# High-temperature and classical limit of finite-temperature DFT

## Conventions and result

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and write $\beta=1/k_BT$. The electrons are non-relativistic and spin-unpolarised, and every potential is the potential energy of one electron. In Mermin's theory the equilibrium density in an external potential $v$ at chemical potential $\mu$ minimises

$$\Omega[n]=A_s[n]+E_H[n]+A_{xc}[n]+\int (v-\mu)\,n\,d^3r .$$

Here $A_s[n]$ is the least value of kinetic energy minus $T$ times entropy among non-interacting ensembles of density $n(\mathbf r)$, $E_H$ is the Hartree energy, and $A_{xc}$ is the remaining exchange-correlation free energy. With $v_H=\delta E_H/\delta n$ and $v_{xc}=\delta A_{xc}/\delta n$, stationarity gives

$$\frac{\delta A_s}{\delta n(\mathbf r)}+v_s(\mathbf r)=\mu,\qquad v_s=v+v_H+v_{xc}. \tag{1}$$

The exchange-correlation results refer to a uniform gas on a rigid neutralising background, in the thermodynamic limit. Its free energy per electron, $f_{xc}=A_{xc}/N$, fixes the potential, the entropy and the internal energy:

$$v_{xc}=\left.\frac{\partial (nf_{xc})}{\partial n}\right|_T,\qquad s_{xc}=-\left.\frac{\partial f_{xc}}{\partial T}\right|_n,\qquad u_{xc}=f_{xc}+Ts_{xc}. \tag{2}$$

We define the thermal wavelength $\Lambda$, the inverse Debye length $\kappa$, the degeneracy $\eta$ and the coupling $g$ by

$$\Lambda=\sqrt{2\pi\beta},\qquad \kappa=\sqrt{4\pi n\beta},\qquad \eta=n\Lambda^3,\qquad g=\beta\kappa .$$

Thus $g$ is the Coulomb energy of two electrons one Debye length apart, in units of $k_BT$. Substitution gives two identities:

$$(\kappa\Lambda)^3=4\pi\eta g,\qquad \kappa^3=\frac{2\eta^2}{\pi g}. \tag{3}$$

**Result I.** If $\eta\ll1$ everywhere and $\beta v_s$ varies over a length $L\gg\Lambda$, then

$$A_s[n]\to k_BT\int n\left[\ln\frac{n\Lambda^3}{2}-1\right]d^3r,\qquad n(\mathbf r)\to\frac{2}{\Lambda^3}\,e^{\beta[\mu-v_s(\mathbf r)]}. \tag{4}$$

**Result II.** If $\eta^2\ll g\ll1$ and screening is treated in linear mean-field form, then

$$f_{xc}\to-\frac{\kappa}{3},\qquad v_{xc}\to-\frac{\kappa}{2},\qquad Ts_{xc}\to-\frac{\kappa}{6}. \tag{5}$$

Route A starts from quantum statistics and takes limits. Route B starts from classical phase space and works in real space, using no result of Route A.

## Route A: quantum trace and ring sum

### A1. The Kohn-Sham grand potential

Non-interacting fermions with the one-particle Hamiltonian $\hat h=-\tfrac12\nabla^2+v_s$ have the grand potential

$$\Omega_s=-k_BT\,\mathrm{Tr}\ln\left[1+e^{\beta(\mu-\hat h)}\right]=-k_BT\sum_{j=1}^\infty\frac{(-1)^{j+1}}{j}\,e^{j\beta\mu}\,\mathrm{Tr}\,e^{-j\beta\hat h},$$

where the trace includes spin. We take the local fugacity $z(\mathbf r)=e^{\beta[\mu-v_s(\mathbf r)]}$ to stay below 1. Then $\mu$ lies below the spectrum of $\hat h$, and the series converges.

We evaluate the trace in plane waves. Moving $e^{i\mathbf p\cdot\mathbf r}$ through the operator replaces $-i\nabla$ by $\mathbf p-i\nabla$, so

$$\mathrm{Tr}\,e^{-\beta\hat h}=2\int d^3r\int\frac{d^3p}{(2\pi)^3}\,\exp\left[-\tfrac12\left(\sqrt\beta\,\mathbf p-i\sqrt\beta\,\nabla\right)^2-\beta v_s\right]1 ,$$

with the operator acting on the constant function 1. Each gradient carries a factor $\sqrt\beta=\Lambda/\sqrt{2\pi}$ and acts on $\beta v_s$, so it brings one power of $\Lambda/L$. For $\Lambda/L\to0$ the gradients drop out, and the Gaussian momentum integral gives $1/\Lambda^3$. Replacing $\beta$ by $j\beta$ multiplies this integral by $j^{-3/2}$. Hence

$$\Omega_s=-\frac{2k_BT}{\Lambda^3}\int\left(z-\frac{z^2}{2^{5/2}}+\dots\right)d^3r . \tag{6}$$

### A2. Legendre transform to the density

The density is $n=\delta\Omega_s/\delta v_s$. Since $\partial z/\partial v_s=-\beta z$, the quantity $y=n\Lambda^3/2$ obeys

$$y=z-\frac{z^2}{2^{3/2}}+\dots,\qquad\text{so}\qquad z=y+\frac{y^2}{2^{3/2}}+\dots \tag{7}$$

The Legendre transform is $A_s=\Omega_s+\int(\mu-v_s)\,n\,d^3r$, with $\mu-v_s=k_BT\ln z$. By (7), $\ln z=\ln y+y/2^{3/2}+O(y^2)$, and the bracket in (6) equals $y+y^2/2^{5/2}+O(y^3)$. Adding the two contributions gives

$$A_s=k_BT\int n\left[\ln\frac{n\Lambda^3}{2}-1+\frac{\eta}{2^{7/2}}+O(\eta^2)\right]d^3r . \tag{8}$$

For $\eta\to0$, equations (8) and (7) reduce to the two statements of Result I.

### A3. Coupling-constant integration and exchange

We multiply all Coulomb interactions by $\lambda$ and take the gas to stay uniform for $0\le\lambda\le1$. The derivative of the free energy with respect to $\lambda$ is the thermal average of the unscaled interaction. With $U_q=4\pi/q^2$ and the static structure factor $S_\lambda(q)$,

$$f_{xc}=\frac12\int_0^1 d\lambda\int\frac{d^3q}{(2\pi)^3}\,U_q\,[S_\lambda(q)-1]. \tag{9}$$

Putting $S_0$ in place of $S_\lambda$ defines the exchange part $f_x$, and the remainder is the correlation part $f_c$. By Wick's theorem, $f_x$ follows from the one-particle density matrix $\gamma(r)$ of each spin. To leading order in $\eta$ this is the Fourier transform of a Maxwell distribution, $\gamma=\tfrac n2e^{-\pi r^2/\Lambda^2}$. Summing over both spins,

$$f_x=-\frac1n\int\frac{\gamma(r)^2}{r}\,d^3r=-\frac{n\Lambda^2}{4}=-\frac{\kappa^2}{8}. \tag{10}$$

### A4. The ring sum

The fluctuation-dissipation theorem expresses $S_\lambda$ through the density response at the Matsubara frequencies $\omega_l=2\pi l/\beta$, with $l$ running over all integers:

$$S_\lambda(q)=-\frac{k_BT}{n}\sum_l\chi_\lambda(q,i\omega_l).$$

Our weak-coupling premise is the ring (random-phase) closure $\chi_\lambda=\chi_s/(1-\lambda U_q\chi_s)$, in which electrons respond as free particles to the applied plus the induced Hartree potential. We write $a_l=-U_q\chi_s(q,i\omega_l)$, which is non-negative by the spectral representation of $\chi_s$. The $\lambda$ integral in (9) is then $\int_0^1[a_l/(1+\lambda a_l)-a_l]\,d\lambda$, and

$$f_c=\frac{k_BT}{2n}\sum_l\int\frac{d^3q}{(2\pi)^3}\,\left[\ln(1+a_l)-a_l\right]. \tag{11}$$

To leading order in $\eta$ the Pauli blocking factors in the free response equal 1, which leaves

$$\chi_s=-n\int_0^\beta d\tau\,e^{i\omega_l\tau}\left\langle e^{-\tau(\mathbf p\cdot\mathbf q+q^2/2)}\right\rangle ,$$

averaged over a Maxwell distribution of $\mathbf p$. Doing this Gaussian average and setting $\tau=\beta t$ gives

$$a_l=\frac{\kappa^2}{q^2}\int_0^1 e^{2\pi ilt}\,G(t)\,dt,\qquad G(t)=\exp\left[-\frac{(q\Lambda)^2}{4\pi}\,t(1-t)\right].$$

By (3), small $\eta$ and small $g$ imply $\kappa\Lambda\ll1$. We take this limit separately for $l=0$ and $l\ne0$.

**Static term.** At fixed $x=q/\kappa$ we have $G\to1$ and $a_0\to1/x^2$. Because $G\le1$ and $a-\ln(1+a)$ increases with $a$, the limiting integrand bounds the actual one in magnitude, so dominated convergence applies:

$$f_c^{(l=0)}\to\frac{k_BT\kappa^3}{4\pi^2n}\int_0^\infty\left[x^2\ln\left(1+\frac1{x^2}\right)-1\right]dx .$$

The integrand has the antiderivative $\tfrac13x^3\ln(1+x^{-2})-\tfrac13x-\tfrac23\arctan x$, which runs from 0 to $-\pi/3$. With $k_BT\kappa^2=4\pi n$,

$$f_c^{(l=0)}\to-\frac{k_BT\kappa^3}{12\pi n}=-\frac{\kappa}{3}. \tag{12}$$

**Dynamic terms.** For $l\ne0$, replacing $G$ by $G-1$ leaves $a_l$ unchanged, and $0\le1-G\le\min[1,(q\Lambda)^2/16\pi]$. Parseval's theorem therefore bounds $\sum_{l\ne0}a_l^2$ by $(\kappa/q)^4$ times the square of this minimum. Using $|\ln(1+a)-a|\le a^2/2$ and the variable $\zeta=q\Lambda$, we find

$$\left|f_c^{(l\ne0)}\right|\le\frac{\kappa^2\Lambda}{2\pi}\int_0^\infty\min\left[1,\frac{\zeta^4}{(16\pi)^2}\right]\frac{d\zeta}{\zeta^2}=\frac{\kappa^2\Lambda}{6\pi^{3/2}}. \tag{13}$$

### A5. Collecting the terms

Relative to (12), the dynamic terms are at most $\kappa\Lambda/2\pi^{3/2}$, and the exchange term (10) is $3\kappa/8$. By (3), both ratios tend to zero under the conditions $\eta^2\ll g\ll1$. Hence $f_{xc}\to-\kappa/3$.

Since $\kappa\propto n^{1/2}T^{-1/2}$, applying (2) to this limiting form gives

$$v_{xc}=\tfrac32f_{xc}=-\frac\kappa2,\qquad Ts_{xc}=\tfrac12f_{xc}=-\frac\kappa6 ,$$

which completes Result II.

## Route B: state counting and the screening cloud

### B1. Entropy of a dilute distribution

We assign two spin states to each phase-space volume $(2\pi)^3$. We divide phase space into cells that each hold many states and many electrons, with the energy taken as constant across a cell. A cell with $M$ states and $K$ electrons has the occupation $\nu=K/M$.

For $\nu\ll1$ the number of arrangements $\binom MK$ is replaced by $M^K/K!$. Stirling's formula then gives the cell the entropy $-k_BM\nu(\ln\nu-1)$. Summing over cells, the kinetic energy minus $T$ times the entropy is

$$\mathcal A[\nu]=2\int\frac{d^3r\,d^3p}{(2\pi)^3}\;\nu\left[\frac{p^2}{2}+k_BT(\ln\nu-1)\right]. \tag{14}$$

### B2. Constrained search

By definition, $A_s[n]$ is the minimum of (14) over all $\nu(\mathbf r,\mathbf p)$ that satisfy $2\int\nu\,d^3p/(2\pi)^3=n(\mathbf r)$. Because $\int e^{-\beta p^2/2}d^3p/(2\pi)^3=1/\Lambda^3$, one admissible distribution is

$$\nu_*=\frac{n(\mathbf r)\Lambda^3}{2}\,e^{-\beta p^2/2}.$$

We substitute $p^2/2=k_BT[\ln(n\Lambda^3/2)-\ln\nu_*]$ in (14) and use the fact that $\nu$ and $\nu_*$ have the same density:

$$\mathcal A[\nu]=k_BT\int n\left[\ln\frac{n\Lambda^3}{2}-1\right]d^3r+2k_BT\int\frac{d^3r\,d^3p}{(2\pi)^3}\left[\nu\ln\frac{\nu}{\nu_*}-\nu+\nu_*\right].$$

The last bracket is $\nu_*(\rho\ln\rho-\rho+1)$ with $\rho=\nu/\nu_*$. This convex function of $\rho$ has its minimum, zero, at $\rho=1$. The minimiser is therefore $\nu_*$, and the first term is $A_s[n]$.

Its functional derivative is $k_BT\ln(n\Lambda^3/2)$. Inserting this in (1) gives $n=(2/\Lambda^3)e^{\beta(\mu-v_s)}$, which completes Result I. The largest occupation at each point is $\eta/2$, so the premise $\nu\ll1$ amounts to $\eta\ll1$.

### B3. The cloud around one electron

We now treat the interacting uniform gas by classical statistics. Holding one electron at the origin, we let $\phi(r)$ be the potential produced by that electron, all the others and the background. Our weak-coupling premise is that the others follow the Boltzmann law of B2 in this mean field. Their density then departs from the bulk value $n$ by $\delta n=n(e^{-\beta\phi}-1)$, and Poisson's equation reads

$$\nabla^2\phi=-4\pi\left[\delta^3(\mathbf r)+\delta n(r)\right].$$

We linearise, $\delta n=-n\beta\phi$, and obtain $(\nabla^2-\kappa^2)\phi=-4\pi\delta^3(\mathbf r)$. The solution that decays at infinity is

$$\phi=\frac{e^{-\kappa r}}{r},\qquad \delta n=-\frac{\kappa^2}{4\pi}\,\frac{e^{-\kappa r}}{r}. \tag{15}$$

The cloud integrates to $-1$, so it lacks one electron. Its potential at the origin is $\int(\delta n/r)\,d^3r=-\kappa$.

In classical statistics the kinetic energy per electron is $\tfrac32k_BT$ with or without interaction. The excess internal energy is thus the interaction energy, with a factor $\tfrac12$ to count each pair once:

$$u_{xc}=\frac12\int\frac{\delta n}{r}\,d^3r=-\frac\kappa2 . \tag{16}$$

The linearised quantity is $\beta\phi=g\,e^{-\kappa r}/(\kappa r)$, which vanishes with $g$ at fixed $\kappa r$. All points with $\beta\phi\ge1$ lie within the sphere $r<\beta$. That sphere contributes the fraction $1-e^{-g}<g$ of the integral (16).

### B4. Free energy and entropy

At fixed density the Gibbs-Helmholtz relation is $\partial(\beta f_{xc})/\partial\beta=u_{xc}$. The interaction enters the classical partition function multiplied by $\beta$, so we integrate from $\beta f_{xc}=0$ at $\beta=0$. Since $g\propto\beta^{3/2}$, the coupling is weak along the whole path if it is weak at the end. Then

$$\beta f_{xc}=-\frac12\int_0^\beta\sqrt{4\pi n\beta'}\,d\beta'=-\frac{\beta\kappa}{3}.$$

This gives $f_{xc}=-\kappa/3$ and $Ts_{xc}=u_{xc}-f_{xc}=-\kappa/6$.

### B5. The potential as a work of insertion

By (2), $v_{xc}$ is the excess chemical potential, which is the reversible work needed to switch on the charge of one added particle. A particle carrying a fraction $\xi$ of the electron's charge creates the cloud $\xi\,\delta n$, whose potential at the origin is $-\xi\kappa$. Raising the fraction by $d\xi$ costs $-\xi\kappa\,d\xi$, so

$$v_{xc}=-\int_0^1\xi\kappa\,d\xi=-\frac\kappa2 .$$

This completes Result II, and it agrees with the density derivative of $nf_{xc}$ from B4.

## What each route assumes

| Ingredient | Route A | Route B |
|---|---|---|
| Statistics | Fermi-Dirac, expanded for $\eta\ll1$ | Dilute counting, $\nu\ll1$ |
| Kinetic energy | Operator, with $\Lambda/L\to0$ | Classical $p^2/2$ in phase-space cells |
| Interacting system | Uniform quantum gas on a rigid background | Uniform classical gas on a rigid background |
| Closure for $g\ll1$ | Ring form of $\chi_\lambda$ | Linearised mean field around one electron |
| Path to $f_{xc}$ | Coupling $\lambda$ at fixed $n$ and $T$ | Inverse temperature at fixed $n$ |
| Exchange | Computed in (10), small for $\eta^2\ll g$ | Absent by premise |
| Quantum fluctuations | Bounded in (13) within the ring sum | Absent by premise |

**The closures give the same pair correlations on the scale of the Debye length.** In Route A, for $\kappa\Lambda\to0$ at fixed $q/\kappa$, so that $q\Lambda\ll1$, the static term at $\lambda=1$ gives $S=1/(1+\kappa^2/q^2)$. In Route B, $S$ is 1 plus the Fourier transform of $\delta n$, which is $1-\kappa^2/(q^2+\kappa^2)$. These are the same function, so linear mean-field screening is a premise that the two routes share.

**Route A supplies the condition on exchange.** By (3) and (10),

$$\frac{f_x}{-\kappa/3}=\frac{3\kappa}{8}=\frac38\left(\frac{2\eta^2}{\pi g}\right)^{1/3}.$$

Small $\eta$ and small $g$ do not by themselves make this ratio small. The further condition $\eta^2\ll g$ says that the Debye length is much longer than the Bohr radius. At fixed density, $\eta$, $g$ and $\eta^2/g$ all scale as $T^{-3/2}$, so all the conditions on them are met as $T\to\infty$.

## Example: a model process plasma

We model the electrons of an etching plasma as an equilibrium gas, with the ions as the rigid background. The assumed density is 1.0 × 10¹⁸ m⁻³ and the assumed thermal energy is $k_BT$ = 3 eV. In SI units $\Lambda=\hbar\sqrt{2\pi/m_ek_BT}$ and $\kappa^2=ne^2/\varepsilon_0k_BT$. The energies in (5) and the coupling $g$ acquire the factor $e^2/4\pi\varepsilon_0$, and $\kappa$ in the exchange ratio is multiplied by the Bohr radius.

| Quantity | Value in the model |
|---|---|
| Thermal wavelength $\Lambda$ | 0.399 nm |
| Debye length $1/\kappa$ | 1.29 × 10⁻⁵ m |
| Degeneracy $\eta$ | 6.38 × 10⁻¹¹ |
| Coupling $g$ | 3.73 × 10⁻⁵ |
| Exchange relative to (12) | 1.54 × 10⁻⁶ |
| Bound on dynamic terms relative to (12) | 2.79 × 10⁻⁶ |
| $A_s/N$ | −75.5 eV |
| $f_{xc}$ | −0.0373 meV |
| $v_{xc}$ | −0.0559 meV |
| $Ts_{xc}$ | −0.0186 meV |

The degeneracy, the coupling and both ratios are below $10^{-3}$, so the model meets the conditions on $\eta$ and $g$.

The degeneracy, the coupling and the two ratios to (12) are plotted against $k_BT$ at the fixed density 1.0 × 10¹⁸ m⁻³, with $a_0$ the Bohr radius. All four fall on heating: $\eta$ and $g$ as $T^{-3/2}$, the bound on the dynamic terms as $T^{-1}$, and the exchange ratio only as $T^{-1/2}$. The coupling is the largest of them on the cold side, and the exchange ratio takes over above $k_BT$ = 73 eV.

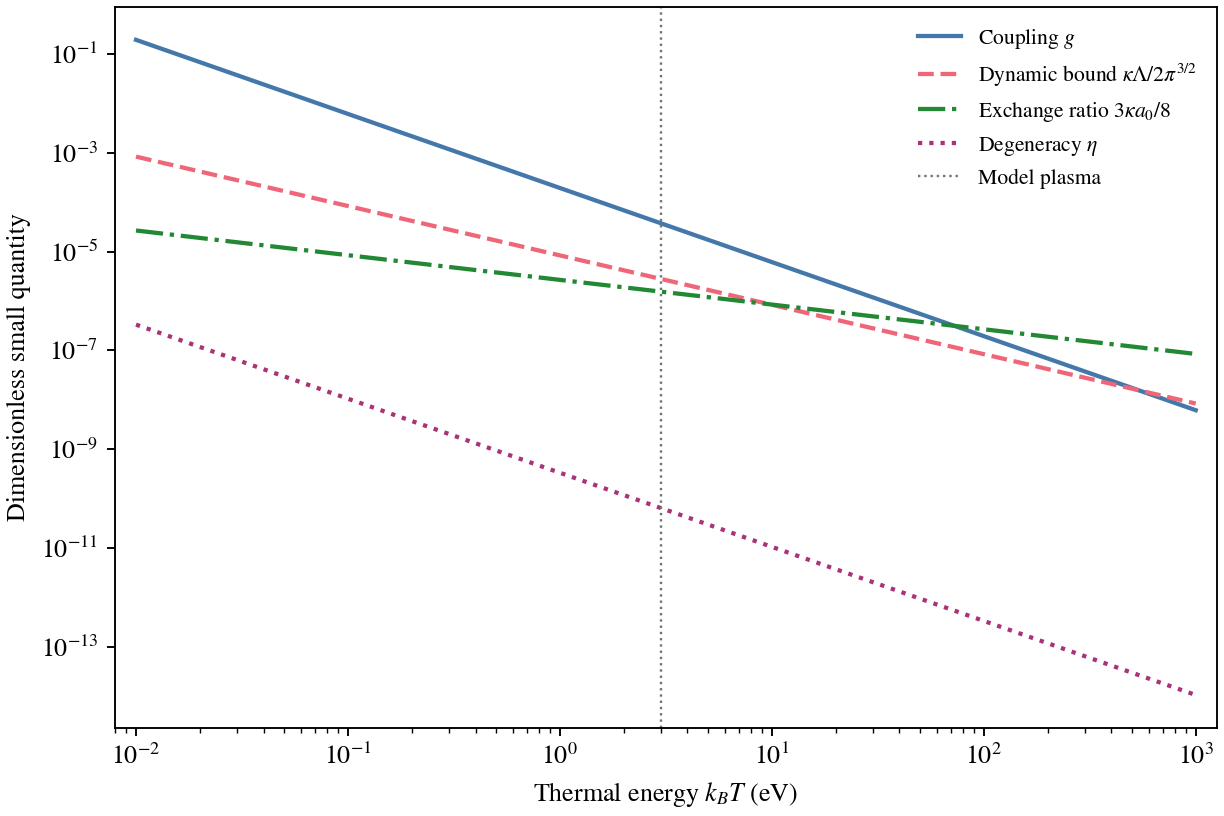

Now let a second uniform, neutralised region share $T$ and $\mu$ with the first, each region being much wider than its Debye length. We take $v_s$ there to be higher by an assumed $\Delta$ = 6 eV. By (4), its density is lower by the factor $e^{-\beta\Delta}$ = 0.135.

Since $v_{xc}\propto-\sqrt n$, the exchange-correlation potential in the second region is higher by $|v_{xc}|(1-e^{-\beta\Delta/2})$ = 0.0353 meV. This is a fraction 5.89 × 10⁻⁶ of the step $\Delta$, and by (1) the electrostatic potential $v+v_H$ supplies the rest.